\section{Spin statistical weights from characters}

The statistical weight of a rovibronic level is the number of ways in which its functions combine with nuclear spin functions to give total states that obey the exchange symmetry of identical nuclei. This section derives a character whose reduction in the molecular symmetry group yields the weight of every species, and applies it to SF$_6$ in $O_h(\mathrm{M})$.

\subsection*{Premises and conventions}

Let $\mathcal G$ be the complete nuclear permutation inversion group. Its elements are the permutations $P$ of identical nuclei and the products $P^*=PE^*=E^*P$. The operation $E^*$ inverts the spatial coordinates of all nuclei and electrons in the centre of mass and leaves all spins unchanged. Every permutation is written as a product of disjoint cycles in which unmoved nuclei appear as cycles of length $n=1$. All nuclei in a cycle $c$ are identical, so they share one spin $I_c$. The premises are as follows.

\begin{enumerate}
\item Exchange of two identical nuclei of spin $I$ multiplies an allowed total function by $(-1)^{2I}$.
\item Total functions have parity $+1$ or $-1$ under $E^*$, and both parities are allowed.
\item The states to be counted lie in the space of products of rovibronic functions and nuclear spin functions. The electronic exchange symmetry is already contained in the rovibronic functions.
\item The equilibrium structure has $f$ versions, which differ in the labelling of the nuclei and are carried into one another by $\mathcal G$. There is no tunnelling between them, and the functions of different versions are linearly independent. The elements of $\mathcal G$ that carry one version into itself, apart from a rotation of the whole molecule, form the molecular symmetry group $G$, so that $f=|\mathcal G|/|G|$.
\end{enumerate}

A rovibronic level of species $\Gamma$ has $d_\Gamma$ functions in each version for every value of the space-fixed projection $m$ of the angular momentum $J$. These functions span the irreducible representation $\Gamma$ of $G$. The weight $g(\Gamma)$ is the number of allowed total states formed from the functions of all versions at one value of $m$. The factor $2J+1$ for the values of $m$ is therefore not part of $g(\Gamma)$.

\subsection*{Character of the spin functions}

The products $|m_1,m_2,\dots,m_N\rangle$ of single-nucleus spin functions form a basis of the nuclear spin space. A permutation $P$ turns each basis function into a basis function with rearranged entries. A diagonal matrix element is thus 1 if the function is unchanged and 0 otherwise. The function is unchanged if and only if all nuclei within each cycle have the same projection. Each cycle then offers $2I_c+1$ independent choices, and the trace is
\begin{equation}
\chi_{\mathrm{ns}}(P)=\prod_{c}(2I_c+1).
\label{eq:spintrace}
\end{equation}
Since $E^*$ leaves the spins unchanged,
\begin{equation}
\chi_{\mathrm{ns}}(P^*)=\chi_{\mathrm{ns}}(P).
\label{eq:spinstar}
\end{equation}

\subsection*{Symmetry of the allowed total functions}

A cycle of length $n$ is a product of $n-1$ exchanges. By the first premise an allowed function is multiplied under $P$ by
\begin{equation}
\varepsilon(P)=\prod_c(-1)^{2I_c(n_c-1)} .
\label{eq:eps}
\end{equation}
With the second premise, the allowed functions belong to one of two one-dimensional representations $\Gamma^{\pm}$ of $\mathcal G$,
\begin{equation}
\chi_\pm(P)=\varepsilon(P),\qquad \chi_\pm(P^*)=\pm\,\varepsilon(P).
\label{eq:gpm}
\end{equation}

\subsection*{From the complete group to the molecular symmetry group}

Exchange symmetry is a condition for all of $\mathcal G$, whereas $\Gamma$ is a species of the subgroup $G$. The count therefore starts in $\mathcal G$. Let $S_v$ be an element of $\mathcal G$ that carries version 1 into version $v$. An element $R$ contributes to the trace over the rovibronic functions of version $v$ only if it carries that version into itself, which means that $S_v^{-1}RS_v$ lies in $G$. The contribution is then $\chi_\Gamma(S_v^{-1}RS_v)$. The functions of all versions together have the character
\begin{equation}
\chi_W(R)=\sum_{v:\;S_v^{-1}RS_v\in G}\chi_\Gamma(S_v^{-1}RS_v).
\label{eq:induced}
\end{equation}

The character of the product space is $\chi_W\chi_{\mathrm{ns}}$. The number of allowed states is the number of times that this space contains $\Gamma^+$ plus the number of times that it contains $\Gamma^-$. Because $\chi_\pm$ is real, the orthogonality theorem for characters gives
\begin{equation}
g(\Gamma)=\frac{1}{|\mathcal G|}\sum_{R\in\mathcal G}\chi_W(R)\,\chi_{\mathrm{ns}}(R)\left[\chi_+(R)+\chi_-(R)\right].
\label{eq:gfull}
\end{equation}
Now insert \eqref{eq:induced} and exchange the two sums. For fixed $v$, put $Q=S_v^{-1}RS_v$. As $R$ runs over the elements that carry version $v$ into itself, $Q$ runs once over $G$. The functions $\chi_{\mathrm{ns}}$ and $\chi_\pm$ are characters of $\mathcal G$, so they have equal values at the conjugate elements $R$ and $Q$. Every version thus contributes the same sum:
\begin{align}
g(\Gamma)&=\frac{f}{|\mathcal G|}\sum_{Q\in G}\chi_\Gamma(Q)\,\chi_{\mathrm{ns}}(Q)\left[\chi_+(Q)+\chi_-(Q)\right]\nonumber\\
&=\frac{1}{|G|}\sum_{Q\in G}\chi_\Gamma(Q)\,\chi_{\mathrm{ns}}(Q)\left[\chi_+(Q)+\chi_-(Q)\right].
\label{eq:gms}
\end{align}
The last step uses $f=|\mathcal G|/|G|$. The weight can therefore be found within $G$.

\subsection*{The character formula}

Define $\chi(Q)=\chi_{\mathrm{ns}}(Q)[\chi_+(Q)+\chi_-(Q)]$ for $Q$ in $G$. This is the character of the representation $\Gamma_{\mathrm{ns}}\otimes(\Gamma^+\oplus\Gamma^-)$. For a permutation, the two terms in the bracket are equal. For a permutation with inversion, they cancel. Equations \eqref{eq:spintrace} to \eqref{eq:gpm} then give
\begin{equation}
\boxed{\;\chi(P)=2\prod_c(2I_c+1)(-1)^{2I_c(n_c-1)},\qquad \chi(P^*)=0\;}
\label{eq:main}
\end{equation}

The left side of \eqref{eq:gms} is a sum of two multiplicities and hence real, and $\chi$ is real as well. Complex conjugation of \eqref{eq:gms} gives
\begin{equation}
g(\Gamma)=\frac{1}{|G|}\sum_{Q\in G}\chi(Q)\,\chi_\Gamma(Q)^{\ast}.
\label{eq:reduce}
\end{equation}
This is the number of times that the representation with character $\chi$ contains $\Gamma$. Its reduction,
\begin{equation}
\Gamma_{\mathrm{ns}}\otimes(\Gamma^+\oplus\Gamma^-)=\bigoplus_\Gamma g(\Gamma)\,\Gamma ,
\label{eq:reduction}
\end{equation}
displays all weights at once, and a species that is absent from it has weight zero. Taking the character of the identity on both sides yields the sum rule
\begin{equation}
\sum_\Gamma d_\Gamma\, g(\Gamma)=2\prod_{a=1}^{N}(2I_a+1),
\label{eq:sumrule}
\end{equation}
where $a$ runs over all nuclei.

\subsection*{The group $O_h(\mathrm M)$ of SF$_6$}

Take a rigid octahedral equilibrium structure with sulfur at the origin. Fluorine nuclei 1, 2, 3 lie on the positive $x$, $y$, $z$ axes and nuclei 4, 5, 6 on the corresponding negative axes, at positions $\mathbf r_j$. Let $P$ place nucleus $j$ at the former position of nucleus $\pi(j)$. The result is the same version if a proper rotation $C$ exists with $\mathbf r_{\pi(j)}=C\mathbf r_j$ for all $j$. Hence the pure permutations in $G$ are those produced by the proper rotations of the octahedron.

For $P^*$ nucleus $j$ arrives at $-\mathbf r_{\pi(j)}$, and the condition becomes $\mathbf r_{\pi(j)}=-C\mathbf r_j$. These permutations are produced by the improper operations of the octahedron. The resulting group is $O_h(\mathrm M)$. One half of its elements are pure permutations, and by \eqref{eq:main} the other half have $\chi=0$.

Let the sulfur nucleus have spin 0, so that it contributes a factor of 1. For fluorine nuclei of spin $I$, write $q=2I+1$ and $s=(-1)^{2I}$, with $s^2=1$. The classes of pure permutations, named after their rotations, have the following characters.

\begin{center}
\begin{tabular}{llll}
\hline
Class & Example & Cycle lengths & $\chi(P)$\\
\hline
$E$ & identity & $1,1,1,1,1,1$ & $2q^6$\\
$8C_3$ & $(1,2,3)(4,5,6)$ & $3,3$ & $2q^2$\\
$3C_2$ & $(1,4)(2,5)$ & $2,2,1,1$ & $2q^4$\\
$6C_4$ & $(1,2,4,5)$ & $4,1,1$ & $2sq^3$\\
$6C_2'$ & $(1,2)(4,5)(3,6)$ & $2,2,2$ & $2sq^3$\\
\hline
\end{tabular}
\end{center}

For example, the four-cycle gives $s^3=s$, and together with two fixed fluorine nuclei it makes three cycles and hence $q^3$. The three exchanges in $C_2'$ also give $s^3=s$.

On these classes, the species with subscripts $g$ and $u$ have the same characters:

\begin{center}
\begin{tabular}{lrrrrr}
\hline
Species & $E$ & $8C_3$ & $3C_2$ & $6C_4$ & $6C_2'$\\
\hline
$A_{1g},A_{1u}$ & 1 & 1 & 1 & 1 & 1\\
$A_{2g},A_{2u}$ & 1 & 1 & 1 & $-1$ & $-1$\\
$E_g,E_u$ & 2 & $-1$ & 2 & 0 & 0\\
$T_{1g},T_{1u}$ & 3 & 0 & $-1$ & 1 & $-1$\\
$T_{2g},T_{2u}$ & 3 & 0 & $-1$ & $-1$ & 1\\
\hline
\end{tabular}
\end{center}

Since $\chi$ vanishes on all other classes, the two members of each $g,u$ pair have equal weights. Let $h=|G|/2=1+8+3+6+6=24$ be the number of pure permutations. The factor 2 in $\chi(P)$ cancels against $|G|=2h$, and \eqref{eq:reduce} becomes
\begin{align}
g(A_1)&=\frac{q^6+8q^2+3q^4+12sq^3}{h},\nonumber\\
g(A_2)&=\frac{q^6+8q^2+3q^4-12sq^3}{h},\nonumber\\
g(E)&=\frac{2q^6-8q^2+6q^4}{h},\nonumber\\
g(T_1)&=g(T_2)=\frac{3q^6-3q^4}{h}.
\label{eq:sf6}
\end{align}
In the last line, the contributions of $6C_4$ and $6C_2'$ cancel.

\subsection*{Numerical illustration: the level $J=4$ of SF$_6$}

Take fluorine nuclei with $I=1/2$, so that $q=2$ and $s=-1$. The characters $\chi(P)$ for $E$, $C_3$, $C_2$, $C_4$, $C_2'$ are
\begin{equation}
128,\quad 8,\quad 32,\quad -16,\quad -16.
\end{equation}
Equation \eqref{eq:sf6} gives the weights

\begin{center}
\begin{tabular}{lccccc}
\hline
Species ($g$ or $u$) & $A_1$ & $A_2$ & $E$ & $T_1$ & $T_2$\\
\hline
$g(\Gamma)$ & 2 & 10 & 8 & 6 & 6\\
\hline
\end{tabular}
\end{center}

Multiplied by their dimensions and summed over $g$ and $u$ species, they give $128=2q^6$, as \eqref{eq:sumrule} requires.

Consider now the rotational level $J=4$ in a vibronic state of species $A_{1g}$. At fixed $m$ it has $2J+1$ functions, labelled by the molecule-fixed projection $k=-J,\dots,J$. A permutation whose rotation has angle $\varphi$ acts on them with the character
\begin{equation}
\chi_J(\varphi)=\sum_{k=-J}^{J}e^{ik\varphi}=\frac{\sin[(2J+1)\varphi/2]}{\sin(\varphi/2)} .
\end{equation}
For $E$, $C_3$, $C_2$, $C_4$, $C_2'$ the values are $9$, $0$, $1$, $1$, $1$, where the first is the limit $\varphi\to0$. The element $(1,4)(2,5)(3,6)^*$ returns every nucleus to its equilibrium position, so its associated rotation is the identity. It leaves the rotational functions unchanged, and they all have subscript $g$. Reduction with the character table gives
\begin{equation}
\Gamma_{J=4}=A_{1g}\oplus E_g\oplus T_{1g}\oplus T_{2g}.
\end{equation}

The number of allowed total states at each $m$ is the sum of the four weights,
\begin{equation}
2+8+6+6=22.
\end{equation}
With the $2J+1=9$ values of $m$, the level $J=4$ comprises $198$ states. The $E_g$ component holds 36.4\% of them and the $A_{1g}$ component 9.09\%.

$J$ is varied in the plot of the number of allowed total states at each $m$, with the vibronic species $A_{1g}$, fluorine spin $I=1/2$ and sulfur spin 0 held fixed. The points, which include all classes, lie alternately in small groups above and below the straight line $(2J+1)q^6/h$, the contribution of the identity alone. The levels $J=3$ and $J=4$ have the same number of states at each $m$, although the line rises between them.

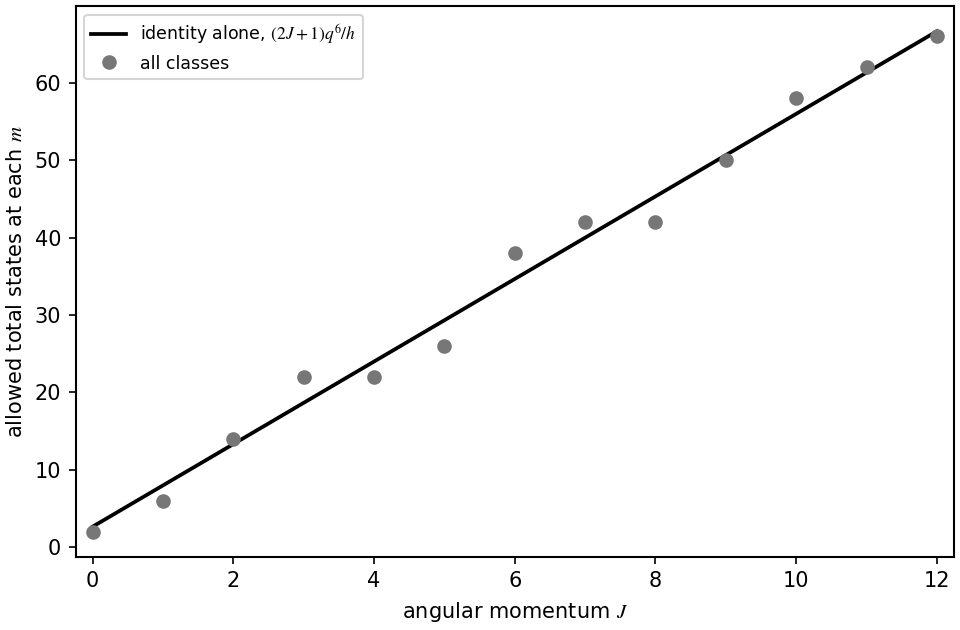

